# Interface pinning: a melting line from six biased runs

## The pinning relation

A periodic cell holds $N$ formula units as a crystal slab and a melt of the same composition, separated by two planar interfaces normal to $z$. The temperature $T$ and normal pressure $p_z=p$ are controlled. The lateral box lengths are fixed at the crystal's equilibrium values at $(p,T)$, so both phases are hydrostatic. Differences are solid minus liquid, as in $\Delta\mu=\mu_s-\mu_l$, and the chemical potential $\mu$, entropy $s$ and volume $v$ are per formula unit.

We assume that both slabs have bulk interiors and that the interfaces add a constant $G_{\rm int}$. With $N_s$ units in the crystal, treated as a continuous variable,

$$G=N\mu_l+N_s\Delta\mu+G_{\rm int}.$$

The dimensionless order parameter is taken as $Q=Q_l+\Delta Q\,N_s/N+\eta$, with $\Delta Q=Q_s-Q_l$ and a fluctuation $\eta$ whose distribution does not depend on $N_s$. The weight $e^{-G/k_BT}$ is exponential in $N_s$, and convolving it with that distribution changes just its prefactor. Adding the bias $\frac{\kappa}{2}(Q-a)^2$ therefore gives

$$P(Q)\propto\exp\left\{-\frac{1}{k_BT}\left[\frac{N\Delta\mu}{\Delta Q}Q+\frac{\kappa}{2}(Q-a)^2\right]\right\}.$$

Up to a constant, the square bracket equals $\frac{\kappa}{2}\left[Q-a+N\Delta\mu/(\kappa\Delta Q)\right]^2$. Provided this Gaussian lies well inside the window of $Q$ where the premises hold,

$$\Delta\mu=-\frac{\kappa\,\Delta Q}{N}\left(\langle Q\rangle-a\right),\qquad \operatorname{Var}Q=\frac{k_BT}{\kappa}.\tag{1}$$

## Data and problem

These data are made for the exercise, in the form that runs on MgO with a neural-network potential would yield. The inferred parameters describe this model, not the real oxide.

The runs use $N$ = 4000, $\kappa$ = 1.0 eV and $a$ = 26.0, and each samples equilibrium for $t$ = 2 ns. Bulk runs give $Q_s$ = 51.0 and $Q_l$ = 1.0, with a relative standard error $\epsilon$ = 1.0% in $\Delta Q$. The correlation time of $Q$ is $\tau$ = 10 ps. We assume that $Q_s$, $Q_l$ and $\tau$ are common to all runs.

| Run | $p$ (GPa) | $T$ (K) | $\langle Q\rangle$ |
|---|---|---|---|
| 1 | 1.0 | 2950 | 28.54 |
| 2 | 1.0 | 3000 | 27.45 |
| 3 | 1.0 | 3050 | 26.53 |
| 4 | 1.0 | 3100 | 25.55 |
| 5 | 1.0 | 3150 | 24.46 |
| 6 | 1.5 | 3100 | 27.02 |

The assumed window is $1/4<(Q-Q_l)/\Delta Q<3/4$. Each mean lies more than ten standard deviations of $Q$ from its edges.

The Gibbs–Duhem relation gives $d\Delta\mu=-\Delta s\,dT+\Delta v\,dp$. Taking $\Delta s$ and $\Delta v$ as constant,

$$\Delta\mu=-\Delta s\,(T-T_m)+\Delta v\,(p-p_0),\tag{2}$$

where $p_0$ is the pressure of runs 1–5. **Find the melting temperature $T_m$ at $p_0$, $\Delta s$, $\Delta v$ and the slope $m$ of the melting line, with standard errors.**

## Step 1: chemical potentials

Assume independent runs with autocovariance $(k_BT/\kappa)e^{-|u|/\tau}$ at lag $u$. The variance of a time average of $Q$ is then

$$\sigma_Q^2=\frac{2k_BT}{\kappa t^2}\int_0^t(t-u)e^{-u/\tau}du=\frac{k_BT}{\kappa}\,\frac{2\tau}{t}\left[1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\right].$$

Equation (1) turns run $i$ into an estimate $y_i$ of $\Delta\mu$ with sampling error $\sigma_i=\kappa\,\Delta Q\,\sigma_Q/N$.

| Run | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $y_i$ (meV) | -31.75 | -18.12 | -6.62 | 5.62 | 19.25 | -12.75 |
| $\sigma_i$ (meV) | 0.63 | 0.63 | 0.64 | 0.64 | 0.65 | 0.64 |

## Step 2: inversion

Fit $y=c+b(T-\bar T)$ to runs 1–5 with weights $w_i=\sigma_i^{-2}$. Define $W=\sum w_i$, $\bar T=\sum w_iT_i/W$ and $S=\sum w_i(T_i-\bar T)^2$. The normal equations decouple:

$$c=\frac{1}{W}\sum w_iy_i,\qquad b=\frac{1}{S}\sum w_i(T_i-\bar T)y_i=-\Delta s.$$

The fit gives $\bar T$ = 3048.4 K and $c$ = -6.74 meV, with $\chi^2$ = 3.3 for three degrees of freedom. Run 6, at $p_6=p_0+\delta p$, then fixes

$$\Delta v=\frac{y_6-c-b(T_6-\bar T)}{\delta p}.$$

Setting the linearised $\Delta\mu$ to zero gives the Newton steps toward coexistence:

$$T'=T+\frac{\Delta\mu}{\Delta s}\quad(\text{fixed }p),\qquad p'=p-\frac{\Delta\mu}{\Delta v}\quad(\text{fixed }T).$$

Since (2) is linear, one step suffices. Starting from $\bar T$ gives $T_m=\bar T-c/b$. Starting from run 6 gives $T'=T_6-y_6/b$ = 3151 K, or $p'$ = 1.16 GPa. The two temperatures yield the Clapeyron slope

$$m=\frac{T'-T_m}{\delta p}=\frac{1}{\delta p}\left[T_6-\bar T-\frac{y_6-c}{b}\right]=\frac{\Delta v}{\Delta s}.$$

## Step 3: error propagation

Both $c$ and $b$ are linear in the independent $y_i$, so $\operatorname{Var}c=1/W$ and $\operatorname{Var}b=1/S$. Their covariance is proportional to $\sum w_i(T_i-\bar T)=0$, and $y_6$ is independent of both.

An error in $\Delta Q$, taken as independent of the sampling errors, multiplies $c$, $b$ and $y_6$ by one common factor and leaves $\bar T$ unchanged. It therefore cancels from $T_m$ and $m$ but rescales $\Delta s$ and $\Delta v$. To first order in the errors, summing squared derivatives times variances gives

$$\sigma_{T_m}^2=\frac{1}{b^2}\left[\frac1W+\frac{(T_m-\bar T)^2}{S}\right],\qquad \sigma_{\Delta s}^2=\frac1S+\epsilon^2\Delta s^2,$$

$$\sigma_{\Delta v}^2=\frac{1}{\delta p^2}\left[\sigma_6^2+\frac1W+\frac{(T_6-\bar T)^2}{S}\right]+\epsilon^2\Delta v^2,$$

$$\sigma_m^2=\frac{1}{b^2\delta p^2}\left[\sigma_6^2+\frac1W+\frac{(y_6-c)^2}{b^2S}\right].$$

## Result

| Parameter | Estimate | Standard error |
|---|---|---|
| $T_m$ (K) | 3075.2 | 1.2 |
| $\Delta s$ (meV/K) | -0.251 | 0.005 |
| $\Delta v$ (Å³) | -6.09 | 0.24 |
| $m$ (K/GPa) | 151 | 6 |

At fixed $W$ and $S$, the error of $T_m$ is smallest when the runs are centred on the melting point, $\bar T=T_m$. Run 6 supplies 82% of the variance of the slope, more than the other five runs together.

The plot below shows the six estimates $y_i$ against temperature, with the fitted relation (2) drawn at $p_0$ = 1.0 GPa and at $p_6$ = 1.5 GPa. The lines cross zero at $T_m$ = 3075.2 K and $T'$ = 3151 K, and the distance between these crossings is $m\,\delta p$. The line at $p_6$ takes its slope from runs 1–5 but its height from run 6 alone, which is why that run dominates the error of $m$.

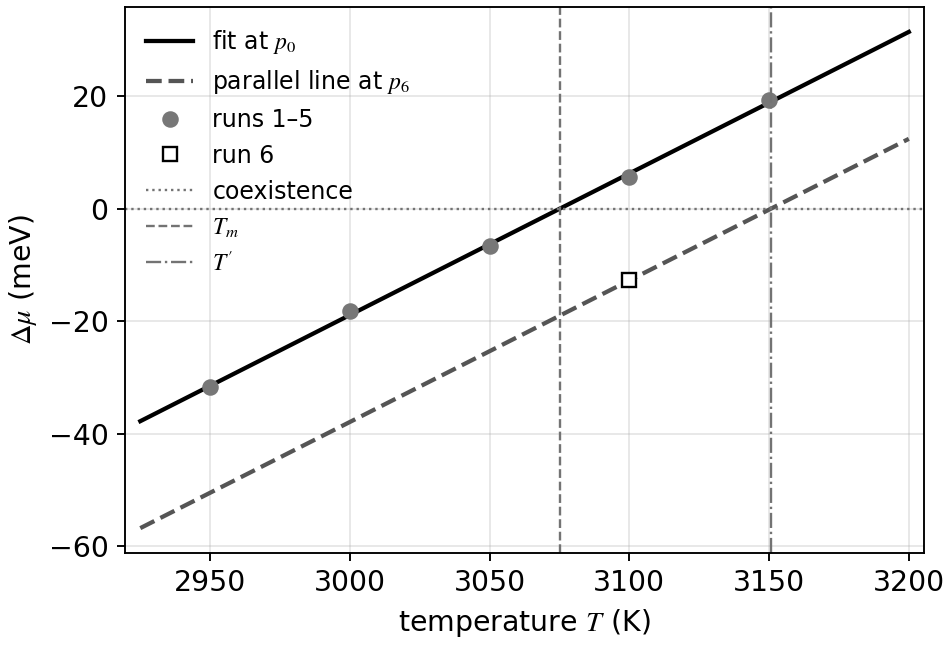

